# The incoming-wave boundary condition for half collisions

In a half collision a bound system absorbs a photon and separates into fragments. These notes derive the amplitude for finding the fragments in a given channel, express it through real standing waves, and obtain the angular distribution. The fragments are taken to be an electron and a singly charged positive ion.

## 1. Premises and conventions

- **P1.** The Hamiltonian $H$ is non-relativistic, spin-independent and real. The initial state $\Psi_0$ is real and bound, with energy $E_0$ below all thresholds. The ion does not recoil. Units are SI.
- **P2.** The field $\mathcal E\,\mathrm{Re}(\boldsymbol\epsilon\, e^{-i\omega t})$, with $\boldsymbol\epsilon^*\cdot\boldsymbol\epsilon=1$, acts to first order and in the dipole approximation. With $-e\mathbf X$ the dipole operator and $Q=\boldsymbol\epsilon\cdot\mathbf X$, the interaction is $\tfrac12 e\mathcal E\,(Qe^{-i\omega t}+Q^\dagger e^{i\omega t})$.
- **P3.** At $E=E_0+\hbar\omega$ there are $N$ open channels, each consisting of an electron and a bound ion state. No other break-up is included. $E$ is neither a threshold nor the energy of a normalisable state.
- **P4.** Beyond some radius the channels are uncoupled, and the electron moves in the Coulomb and centrifugal potentials. Closed-channel components decay exponentially.
- **P5.** The equation $HA=EA$ has $N$ independent regular solutions that decay in the closed channels, and the matrix $K$ of Section 3 is finite at $E$.

A channel $j=(v,l,m)$ has the function $\Phi_j=\phi_v\,Y_{lm}(\hat{\mathbf r})$. Here $\phi_v$ is a real ion state of energy $E_v$, and $Y_{lm}$ is a real spherical harmonic. The $\Phi_j$ are orthonormal and are understood to include spin coupling and antisymmetrisation. At large electron distance $r$ a wave function takes the form

$$A\to\sum_{j=1}^N\Phi_j\,\frac{a_j(r)}{r},$$

where $|a_j|^2dr$ is the weight of an electron in channel $j$ within $dr$. The wave numbers follow from $\hbar^2k_j^2/2m_e=E-E_v$.

The reference solutions are the regular and irregular Coulomb functions, scaled so that

$$s_j\to n_j\sin\theta_j,\qquad c_j\to n_j\cos\theta_j,\qquad n_j=\sqrt{\frac{2m_e}{\pi\hbar^2k_j}},$$

$$\theta_j=k_jr-\eta_j\ln 2k_jr-\frac{l\pi}{2}+\xi_l. \tag{1}$$

Here $\eta_j=-1/(k_ja_0)$, $a_0$ is the Bohr radius, and $\xi_l=\arg\Gamma(l+1+i\eta_j)$ is the Coulomb phase. With the time factor $e^{-iEt/\hbar}$, the combinations

$$h_j^\pm=c_j\pm is_j\to n_je^{\pm i\theta_j}$$

are outgoing ($+$) and incoming ($-$) waves.

## 2. Green's identity

Define the scaled Wronskian

$$\{a,b\}=-\frac{\pi\hbar^2}{2m_e}\,(ab'-a'b).$$

For two solutions of the same radial equation it is independent of $r$, so it can be evaluated at $r\to\infty$, where $\theta_j'\to k_j$. This gives

$$\{s_j,c_j\}=1,\qquad \{h_j^-,h_j^+\}=-2i,\qquad \{h_j^+,h_j^+\}=0. \tag{2}$$

Integrate $A^*HB-(HA)^*B$ over the region in which the electron lies inside a large sphere. The potential terms cancel. Two partial integrations turn the kinetic terms into a surface term, which orthonormality of the $\Phi_j$ reduces to a sum over channels. By P4 the closed channels drop out as the sphere grows, leaving

$$\langle A|HB\rangle-\langle HA|B\rangle=\frac1\pi\sum_j\{a_j^*,b_j\}. \tag{3}$$

## 3. Standing waves

Since $H$ is real, the real and imaginary parts of a solution are solutions. The $N$ solutions of P5 can therefore be chosen real. Each is asymptotically a combination of $s_j$ and $c_j$ in every channel. Multiplying by the inverse of the coefficient matrix of the $s_j$, which P5 takes to exist, gives standing waves

$$\psi_k\to\sum_j\frac{\Phi_j}{r}\,\bigl(s_j\delta_{jk}+c_jK_{jk}\bigr), \tag{4}$$

with a real matrix $K$. The row index labels the channel and the column index labels the solution.

Put $A=\psi_i$ and $B=\psi_k$ in (3). The left side vanishes, because both functions have energy $E$. By (2) the right side is $(K_{ik}-K_{ki})/\pi$. Hence $K$ is symmetric, its eigenvalues are real, and $1\pm iK$ are invertible.

For any solution $A$ at energy $E$, define outgoing coefficients $p_j$ and incoming coefficients $q_j$ by

$$a_j=\frac{1}{2i}\bigl(p_jh_j^+-q_jh_j^-\bigr). \tag{5}$$

Insert $s=(h^+-h^-)/2i$ and $c=(h^++h^-)/2$ in (4). The superposition $A=\sum_k\psi_ky_k$ then has

$$p=(1+iK)\,y,\qquad q=(1-iK)\,y. \tag{6}$$

Either $p$ or $q$ thus fixes the solution. They are related by

$$p=Sq,\qquad S=(1+iK)(1-iK)^{-1}.$$

The two factors commute and $K$ is real and symmetric, so $S$ is symmetric and unitary.

## 4. The wave that the light creates

Switch the field on with a factor $e^{\gamma t}$, $\gamma>0$, so that the system is in $\Psi_0$ in the remote past. To first order the absorption part of the state is

$$\tfrac12e\mathcal E\,\chi\,e^{-iEt/\hbar+\gamma t}.$$

Substitution in the time-dependent Schrödinger equation gives

$$(E+i\hbar\gamma-H)\,\chi=Q\Psi_0. \tag{7}$$

The term in $Q^\dagger$ drives a wave at energy $E_0-\hbar\omega$. By P1 this lies below all thresholds, so that wave carries no flux to infinity.

The source $Q\Psi_0$ decays at large $r$, where $\chi$ is therefore a combination of $h_j^+$ and $h_j^-$. The term $i\hbar\gamma$ gives each $k_j$ a positive imaginary part. Then $h_j^+$ decays and $h_j^-$ grows, and normalisability excludes $h_j^-$. In the limit $\gamma\to0^+$,

$$(E-H)\,\chi=Q\Psi_0,\qquad \chi\to\sum_jx_j\,\Phi_j\,\frac{h_j^+}{r}. \tag{8}$$

This solution is unique. The difference of two such solutions solves the homogeneous equation with $q=0$, and so vanishes by (6).

The physical wave is thus purely outgoing. A detector for channel $j$ responds to the coefficient $x_j$.

## 5. The final state that selects one channel

Take $B=\chi$ in (3), and let $A$ be any solution at energy $E$. By (8) the left side is

$$\langle A|(H-E)\chi\rangle=-\langle A|Q|\Psi_0\rangle.$$

On the right side, complex conjugation of (5) interchanges $h^+$ and $h^-$:

$$a_j^*=-\frac{1}{2i}\bigl(p_j^*h_j^--q_j^*h_j^+\bigr).$$

Equation (2) then gives $\{a_j^*,h_j^+\}=p_j^*$. Therefore

$$\langle A|Q|\Psi_0\rangle=-\frac1\pi\sum_jp_j^*\,x_j. \tag{9}$$

The incoming coefficients of $A$ have dropped out. The matrix element is a sum of detector amplitudes, weighted by the conjugated *outgoing* coefficients of $A$.

For (9) to return $-x_j/\pi$ whatever the source, $A$ must have $p_i=\delta_{ij}$. By (6), $y$ is then column $j$ of $(1+iK)^{-1}$, and $q$ is column $j$ of $S^\dagger$. The required final state is

$$\boxed{\;\Psi_j^{(-)}=\sum_k\psi_k\,\bigl[(1+iK)^{-1}\bigr]_{kj}\;} \tag{10}$$

with the asymptotic form

$$\Psi_j^{(-)}\to\sum_i\frac{\Phi_i}{2ir}\,\bigl(h_i^+\delta_{ij}-h_i^-\,S^\dagger_{ij}\bigr).$$

This is the **incoming-wave boundary condition**: a unit outgoing wave in the detected channel, no outgoing wave in any other channel, and the scattering matrix attached to the incoming waves.

Define the dipole amplitudes

$$D_j=\langle\Psi_j^{(-)}|Q|\Psi_0\rangle,\qquad d_k=\langle\psi_k|Q|\Psi_0\rangle.$$

The $d_k$ are real for real $\boldsymbol\epsilon$, that is, for linear polarisation. Other polarisations follow by linearity in $\boldsymbol\epsilon$. The bra conjugates the coefficients in (10), and the symmetry of $K$ allows the indices to be interchanged:

$$\boxed{\;D=(1-iK)^{-1}d,\qquad x_j=-\pi D_j\;} \tag{11}$$

**The other boundary condition.** The state with a unit incoming wave in channel $j$ has $q_i=\delta_{ij}$. By (6) it is

$$\Psi_j^{(+)}=\sum_k\psi_k\bigl[(1-iK)^{-1}\bigr]_{kj}=\bigl(\Psi_j^{(-)}\bigr)^*.$$

Its outgoing coefficients are $p_i=S_{ij}$, so (9) gives

$$\langle\Psi_j^{(+)}|Q|\Psi_0\rangle=(S^\dagger D)_j=\bigl[(1+iK)^{-1}d\bigr]_j. \tag{12}$$

This element mixes the amplitudes of all detectors. For real $d$ it equals $D_j^*$: it has the correct modulus and the reversed phase.

## 6. Partial cross sections

A radial function $a$ carries the current $(\hbar/m_e)\,\mathrm{Im}(a^*a')$. For $h_j^+$ this is $\hbar k_jn_j^2/m_e=2/\pi\hbar$. Restoring the factor $e\mathcal E/2$ and using (11), the rate into channel $j$ is

$$w_j=\Bigl(\frac{e\mathcal E}{2}\Bigr)^2\frac{2}{\pi\hbar}\,|x_j|^2=\frac{2\pi}{\hbar}\Bigl(\frac{e\mathcal E}{2}\Bigr)^2|D_j|^2.$$

This is the golden rule with $\Psi_j^{(-)}$ as the final state. Divide by the photon flux $\varepsilon_0c\,\mathcal E^2/2\hbar\omega$ and introduce $\alpha=e^2/4\pi\varepsilon_0\hbar c$:

$$\sigma_j=4\pi^2\alpha\,\hbar\omega\,|D_j|^2. \tag{13}$$

Diagonalise $K=U\,\mathrm{diag}(\tan\tau_\mu)\,U^{T}$, with $U$ real and orthogonal and $\tau_\mu$ the eigenphases. Since $(1-i\tan\tau)^{-1}=e^{i\tau}\cos\tau$,

$$D_j=\sum_\mu U_{j\mu}\,e^{i\tau_\mu}\cos\tau_\mu\,(U^Td)_\mu. \tag{14}$$

The eigenchannels interfere in each partial cross section. In the sum over $j$, orthogonality of $U$ removes the cross terms. For real $d$,

$$\sum_j|D_j|^2=\sum_\mu\cos^2\tau_\mu\,(U^Td)_\mu^2=d^T(1+K^2)^{-1}d\le d^Td. \tag{15}$$

## 7. Angular distribution

Collect the terms of (8) that belong to one ion state $v$. They share $k$, $\eta$ and $n$. By (1), each contains the further factor $e^{-il\pi/2}e^{i\xi_l}=i^{-l}e^{i\xi_l}$. This part of $\chi$ is therefore

$$-\pi\,\phi_v\,\frac{n\,e^{i(kr-\eta\ln2kr)}}{r}\,f_v(\hat{\mathbf r}),$$

and the electron is detected along $\hat{\mathbf k}=\hat{\mathbf r}$. The flux argument of Section 6, applied per solid angle, gives

$$\boxed{\;f_v(\hat{\mathbf k})=\sum_{lm}i^{-l}e^{i\xi_l}\,D_{vlm}\,Y_{lm}(\hat{\mathbf k}),\qquad \frac{d\sigma_v}{d\Omega}=4\pi^2\alpha\,\hbar\omega\,|f_v|^2\;} \tag{16}$$

Equivalently, $f_v$ is the dipole element with the final state

$$\Psi^{(-)}_{v\hat{\mathbf k}}=\sum_{lm}i^{l}e^{-i\xi_l}\,Y_{lm}(\hat{\mathbf k})\,\Psi^{(-)}_{vlm}.$$

Integration of (16) over directions returns the sum of (13) over $l$ and $m$.

Suppose that $K$ is diagonal, with elements $\tan\tau_l$. The real function $\psi\cos\tau_l$ then has the radial form $n\sin(\theta+\tau_l)$, and (14) makes $D$ equal to $e^{i\tau_l}$ times its dipole element. Each partial wave enters (16) with the factor

$$i^{-l}e^{i\delta_l},\qquad \delta_l=\xi_l+\tau_l. \tag{17}$$

The phase $\delta_l$ is the sum of the Coulomb and short-range phases.

## 8. The Cooper–Zare formula

Add the premise that one electron moves in a central potential and starts in an orbital of angular momentum $l$, with all $m$ equally populated. Take $\boldsymbol\epsilon$ along $z$, and let $\vartheta$ be the angle between $\hat{\mathbf k}$ and $\boldsymbol\epsilon$. Because $K$ does not depend on $m$, complex harmonics can be used in this section. They obey

$$\cos\vartheta\;Y_{lm}=g_{l+1,m}Y_{l+1,m}+g_{lm}Y_{l-1,m},\qquad g_{lm}=\sqrt{\frac{l^2-m^2}{4l^2-1}}.$$

Let $R_\pm$ be the real radial integrals of $r$ between the bound orbital and the continuum functions $l\pm1$, scaled to $n\sin(\theta+\tau_{l\pm1})$ at large $r$. Write $\delta_\pm=\delta_{l\pm1}$. Since $i^{-(l-1)}=-i^{-(l+1)}$, (16) and (17) give for the initial sublevel $m$

$$f_m=i^{-(l+1)}\bigl[g_{l+1,m}R_+e^{i\delta_+}Y_{l+1,m}-g_{lm}R_-e^{i\delta_-}Y_{l-1,m}\bigr].$$

The sum $\sum_m|f_m|^2$ is quadratic in $\boldsymbol\epsilon$ and is unchanged by a joint rotation of $\boldsymbol\epsilon$ and $\hat{\mathbf k}$. It is therefore a combination of $1$ and $\cos^2\vartheta$:

$$\sum_m|f_m|^2=\frac{T}{4\pi}\bigl[1+\beta P_2(\cos\vartheta)\bigr],\qquad P_2(x)=\frac{3x^2-1}{2}.$$

Two conditions fix $T$ and the asymmetry parameter $\beta$.

1. Integrate over directions. The sums over $m=-l,\dots,l$ are $\sum g_{l+1,m}^2=(l+1)/3$ and $\sum g_{lm}^2=l/3$. Hence $T=[(l+1)R_+^2+lR_-^2]/3$.
2. Set $\vartheta=0$, where $Y_{lm}=\delta_{m0}\sqrt{(2l+1)/4\pi}$. This gives

$$T(1+\beta)=\frac{\bigl|(l+1)R_+e^{i\delta_+}-lR_-e^{i\delta_-}\bigr|^2}{2l+1}.$$

Divide by $T$ and subtract 1:

$$\beta=\frac{l(l-1)R_-^2+(l+1)(l+2)R_+^2-6l(l+1)R_+R_-\cos(\delta_+-\delta_-)}{(2l+1)\bigl[lR_-^2+(l+1)R_+^2\bigr]}. \tag{18}$$

This is the Cooper–Zare formula. The minus sign of the interference term comes from the factors $i^{-l}$. For $l=0$ it gives $\beta=2$.

Equations (10), (11), (13) and (16) hold under P1–P5. Equation (18) needs the central-potential premise as well.

## 9. Illustration: a model of H₂ ionised to H₂⁺(v)

**Model.** The molecular axis $\mathbf u$ is frozen during ionisation, and the electron leaves in a p wave. The label $v$ is now the vibrational quantum number of the ion. Axial symmetry splits $K$ into a $\Sigma$ block, for the p wave along $\mathbf u$, and two equal $\Pi$ blocks, for the p waves across it. Each Cartesian component of $\boldsymbol\epsilon$ in the molecular frame feeds the p wave along the same direction.

All molecular parameters below are assumed, so the results are those of the model. Assume a first threshold of 15 eV and a vibrational spacing of 0.25 eV. At a photon energy of 15.6 eV the levels $v=0,1,2$ are open. For $\Lambda=\Sigma,\Pi$ assume, at this energy,

$$K^\Lambda=\begin{pmatrix}\kappa_\Lambda&\lambda_\Lambda&0\\ \lambda_\Lambda&\kappa_\Lambda&\sqrt2\,\lambda_\Lambda\\ 0&\sqrt2\,\lambda_\Lambda&\kappa_\Lambda\end{pmatrix},\qquad d_v^\Lambda=\rho_\Lambda\,\frac{e^{-\zeta/2}\zeta^{v/2}}{\sqrt{v!}}.$$

The assumed value of $\zeta$ is 1.5. The other assumed values follow, with dipoles in units of $a_0E_h^{-1/2}$ and $E_h$ the Hartree energy.

| $\Lambda$ | $\kappa_\Lambda$ | $\lambda_\Lambda$ | $\rho_\Lambda$ |
|---|---|---|---|
| $\Sigma$ | 0.5 | 0.3 | 2.5 |
| $\Pi$ | −0.3 | 0.1 | 2 |

Equation (11) gives $D^\Lambda=(1-iK^\Lambda)^{-1}d^\Lambda$. The real p harmonics are $\sqrt{3/4\pi}$ times the components of $\hat{\mathbf k}$, so (16) becomes

$$f_v=-ie^{i\xi_1}\sqrt{\frac{3}{4\pi}}\,\Bigl[D_v^\Pi\,\hat{\mathbf k}\cdot\boldsymbol\epsilon+(D_v^\Sigma-D_v^\Pi)(\hat{\mathbf k}\cdot\mathbf u)(\mathbf u\cdot\boldsymbol\epsilon)\Bigr]. \tag{19}$$

**Random axes, linear polarisation.** The bracket in (19) equals $\bar D\cos\vartheta+(D_v^\Sigma-D_v^\Pi)\,t$, where

$$\bar D=\frac{D_v^\Sigma+2D_v^\Pi}{3},\qquad t=(\hat{\mathbf k}\cdot\mathbf u)(\mathbf u\cdot\boldsymbol\epsilon)-\frac{\cos\vartheta}{3}.$$

The isotropic averages are $\langle u_au_b\rangle=\delta_{ab}/3$ and $\langle u_au_bu_cu_d\rangle=(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})/15$. They give $\langle t\rangle=0$ and $\langle t^2\rangle=(3+\cos^2\vartheta)/45$. Hence

$$\langle|f_v|^2\rangle=\frac{3}{4\pi}\Bigl[|\bar D|^2\cos^2\vartheta+|D_v^\Sigma-D_v^\Pi|^2\,\frac{3+\cos^2\vartheta}{45}\Bigr].$$

Substituting $\cos^2\vartheta=(1+2P_2)/3$ gives $d\sigma_v/d\Omega=(\sigma_v/4\pi)(1+\beta_vP_2)$, with

$$\sigma_v=\frac{4\pi^2\alpha\hbar\omega}{3}\bigl(|D_v^\Sigma|^2+2|D_v^\Pi|^2\bigr),$$

$$\beta_v=\frac25\,\frac{2|D_v^\Sigma|^2+7|D_v^\Pi|^2+6\,\mathrm{Re}(D_v^\Sigma D_v^{\Pi*})}{|D_v^\Sigma|^2+2|D_v^\Pi|^2}.$$

**Fixed axis, circular polarisation.** Take $\mathbf u=\hat{\mathbf z}$ and $\boldsymbol\epsilon_\pm=(\hat{\mathbf z}\pm i\hat{\mathbf x})/\sqrt2$. By P2 the field of $\boldsymbol\epsilon_+$ turns from $z$ towards $x$. For a detector along $(\hat{\mathbf z}+\hat{\mathbf x})/\sqrt2$, the bracket in (19) is $(D_v^\Sigma\pm iD_v^\Pi)/2$. The two intensities $I_\pm$ then have the asymmetry

$$C_v=\frac{I_+-I_-}{I_++I_-}=\frac{2\,\mathrm{Im}(D_v^\Sigma D_v^{\Pi*})}{|D_v^\Sigma|^2+|D_v^\Pi|^2}.$$

**Results.** Cross sections are in megabarns (Mb).

| Quantity | $v=0$ | $v=1$ | $v=2$ |
|---|---|---|---|
| Electron energy (eV) | 0.60 | 0.35 | 0.10 |
| $\lvert D_v^\Sigma\rvert$ | 0.862 | 1.019 | 0.856 |
| $\lvert D_v^\Pi\rvert$ | 0.923 | 1.162 | 0.988 |
| $\arg(D_v^\Sigma D_v^{\Pi*})$ (rad) | 0.837 | 0.989 | 0.885 |
| $\sigma_v$ (Mb) | 3.77 | 5.76 | 4.14 |
| $\beta_v$ | 1.74 | 1.65 | 1.71 |
| $C_v$ | 0.741 | 0.828 | 0.766 |

The cross sections sum to 13.7 Mb. Using the standing-wave dipoles $d$ in place of $D$ would give 17.8 Mb, a larger value, in agreement with (15).

With $\lambda_\Sigma=\lambda_\Pi=0$, the $v$-dependent factor of $d_v^\Lambda$ cancels from $\beta_v$, and all three levels have $\beta$ equal to 1.76. The variation of $\beta_v$ in the table therefore comes from the vibrational coupling in $(1-iK)^{-1}$.

By (12), using $\Psi^{(+)}$ as the final state would replace each $D_v^\Lambda$ by its complex conjugate. This leaves $\sigma_v$ and $\beta_v$ unchanged and reverses $C_v$. For $v=1$ it would give an asymmetry of −0.828, whereas the incoming-wave condition gives 0.828.

The diagonal element $\kappa_\Sigma$ is varied in the plot, which shows $C_1$ for both choices of final state, with $\kappa_\Pi$ held at −0.3 and all other parameters as above. Changing $\kappa_\Sigma$ shifts the phase of $D_1^\Sigma$ relative to $D_1^\Pi$, and the asymmetry changes sign where the two are in phase. The curves are mirror images, so the two boundary conditions agree only where the asymmetry vanishes.

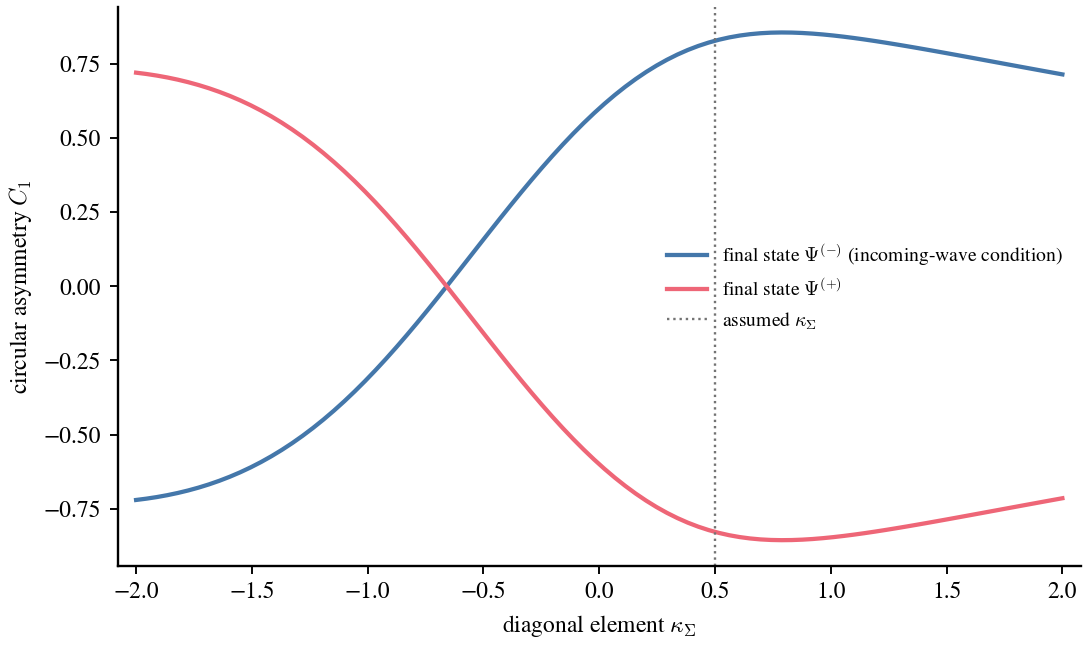

